Island coalescence thickness: the assumption of a size-independent contact angle

Summary

Equal islands on a square array first touch at a mean film thickness h₀ that depends on their spacing and on their contact angle. The usual derivation gives small islands the same angle as large ones. That holds if the edge of an island costs no energy of its own. With an edge energy τ per unit length, the touching thickness shifts, to first order in τ, by an amount proportional to τ and independent of the island spacing. This page derives the shift and evaluates it for a model of copper islands on a ruthenium liner.

The result and its conventions

One island sits on each site of a square array with spacing L. Each island is a spherical cap with base radius a, height b and contact angle θ, measured through the metal, with 0 < θ ≤ π/2. The mean thickness h is the metal volume per unit liner area, so h = V/L².

A cap cut from a sphere of radius r has a = r sin θ and volume

V = (π r³/3)(1 − cos θ)²(2 + cos θ).

Written with the base radius, this is

V = (π a³/3) f(θ), where f(θ) = (1 − cos θ)²(2 + cos θ)/sin³ θ.

For θ ≤ π/2 the base is the widest part of the cap, so neighbours touch when a = L/2. Hence

h = (π L/24) f(θ at touching).

At that moment the islands cover π/4 of the liner. The thickness h therefore marks the first connection between islands, and bare gaps remain between them.

Where the assumption enters

Everything so far is geometry, and the angle in it is the angle at the moment of touching. The usual result follows when this angle is replaced by the Young angle θY, defined by

γ cos θY = γs − γi.

Here γ is the surface energy of the island, γs that of the bare liner, and γi the energy of the interface between them, all per unit area. The replacement gives h₀ = (π L/24) f(θY).

Young's equation balances area energies alone. An island also has an edge of length 2πa, where metal, liner and surroundings meet. Let this edge cost an energy τ per unit length. Edge length scales as a and area as a², so the edge matters more for smaller islands.

The angle with edge energy

Take γ, γs, γi and τ as constants, γ as isotropic, and the island as free of strain. Relative to the bare liner, the energy of one island is

E = γ [A − π a² cos θY + 2π a ℓ], with ℓ = τ/γ.

A is the free area of the island, and ℓ is a length. For a given base circle and volume, the last two terms are fixed and the cap has the least free area, so the island remains a spherical cap. What is left is to find the best a at fixed V.

Step 1. In terms of a and b, A = π(a² + b²) and V = π b(3a² + b²)/6.

Step 2. Keeping V fixed requires db/da = −2ab/(a² + b²).

Step 3. The free area then changes as dA/da = 2πa (a² − b²)/(a² + b²). Since b/a = tan(θ/2), this equals 2πa cos θ.

Step 4. The energy therefore changes as

dE/da = 2π a γ [cos θ − cos θY + ℓ/a].

Setting this to zero gives the angle of an island of base radius a:

cos θ = cos θY − ℓ/a.

A positive τ pulls the edge inward and makes the island steeper.

Step 5. At this stationary point the second derivative at fixed V is

d²E/da² = 2πγ [(2 + cos θ) sin² θ − ℓ/a].

The island sits at a minimum when ℓ/a < (2 + cos θ) sin² θ. Along a sequence of such minima, with V now increasing,

d ln V/da = (3/a) [1 − ℓ/(a(2 + cos θ) sin² θ)],

which is positive under the same condition. The base radius thus grows with volume, and first touching occurs when a reaches L/2.

The first correction

At touching, ℓ/a = 2ℓ/L. The thickness with edge energy is

h = (π L/24) f(θt), with cos θt = cos θY − 2ℓ/L.

This form needs no expansion in ℓ. To find the first correction, differentiate ln f with respect to cos θ:

d ln f/d(cos θ) = −3/[(2 + cos θ) sin² θ].

The minus sign shows that, at fixed L, better wetting lowers the touching thickness. Lowering cos θ by 2ℓ/L gives, to first order,

Δh/h₀ = 6ℓ/[L (2 + cos θY) sin² θY].

Multiplying by h₀ cancels the spacing:

Δh = (π ℓ/4)(1 − cos θY)²/sin⁵ θY.

The edge energy adds a fixed thickness, while h₀ is proportional to L. The relative correction therefore grows as 1/L when the islands are packed more densely.

How large it is for the copper model

The spacing is L = 10 nm and the Young angle is θY = 40°. The model uses an assumed surface energy γ = 1.8 J/m² and an assumed edge energy τ = 0.6 eV/nm. The size of the correction is thus a property of this model, and it scales with the chosen τ.

Length set by the edge: ℓ = 0.0534 nm
Thickness without edge energy: h₀ = 0.746 nm
First correction: Δh = 0.0209 nm, or 2.80 % of h₀
Angle at touching: θt = 40.94°
Thickness from the unexpanded formula: h = 0.767 nm

The first-order shift exceeds the unexpanded shift h − h₀ by 0.37 % of the first-order shift. The condition for a minimum is also met: at touching, ℓ/a is 0.0107, against a limit of 1.18.

Changing the spacing while keeping the angle and energies fixed shows the constant shift. These values come from the unexpanded formula:

L = 5 nm: h₀ = 0.373 nm, h − h₀ = 0.0208 nm, relative shift 5.57 %
L = 10 nm: h₀ = 0.746 nm, h − h₀ = 0.0208 nm, relative shift 2.79 %
L = 20 nm: h₀ = 1.49 nm, h − h₀ = 0.0209 nm, relative shift 1.40 %

The first-order formula can also be turned round. For the correction to reach one tenth of h₀ at L = 10 nm, the edge energy would have to be

τ = γ L (2 + cos θY) sin² θY/60 = 2.14 eV/nm.

What happens as wetting improves

For small θY, in radians, the two parts of the thickness behave differently:

h₀ → π L θY/32
Δh → π ℓ/(16 θY)

The ratio Δh/h₀ tends to 2ℓ/(L θY²). At small θY, better wetting thins the film at first touching, but it also makes that thickness more sensitive to the edge energy. The first-order formula requires this ratio to be small. When it is not, use the unexpanded formula for h.

The expansion to first order in ℓ is compared here with the unexpanded formula as θY varies, with L = 10 nm, γ = 1.8 J/m² and τ = 0.6 eV/nm held fixed. At the larger angles the two nearly coincide, slightly above h₀. Towards small θY the first-order thickness turns upward, while the unexpanded thickness keeps falling and levels off above h₀.

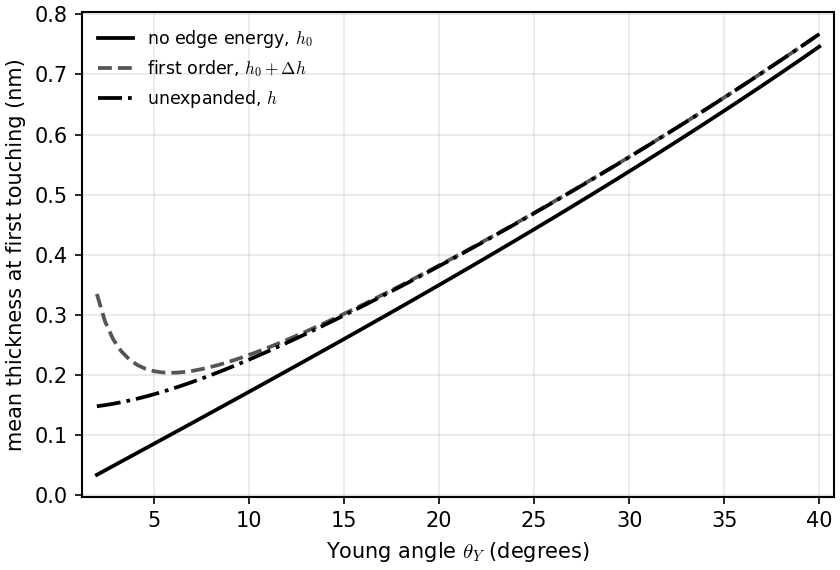

The ordering by wetting survives the correction. At fixed L and ℓ, a larger cos θY gives a larger cos θt, and f falls as cos θt rises. As long as θt stays between 0 and π/2 and the island sits at its energy minimum, the better-wetting liner still connects its islands at the smaller mean thickness.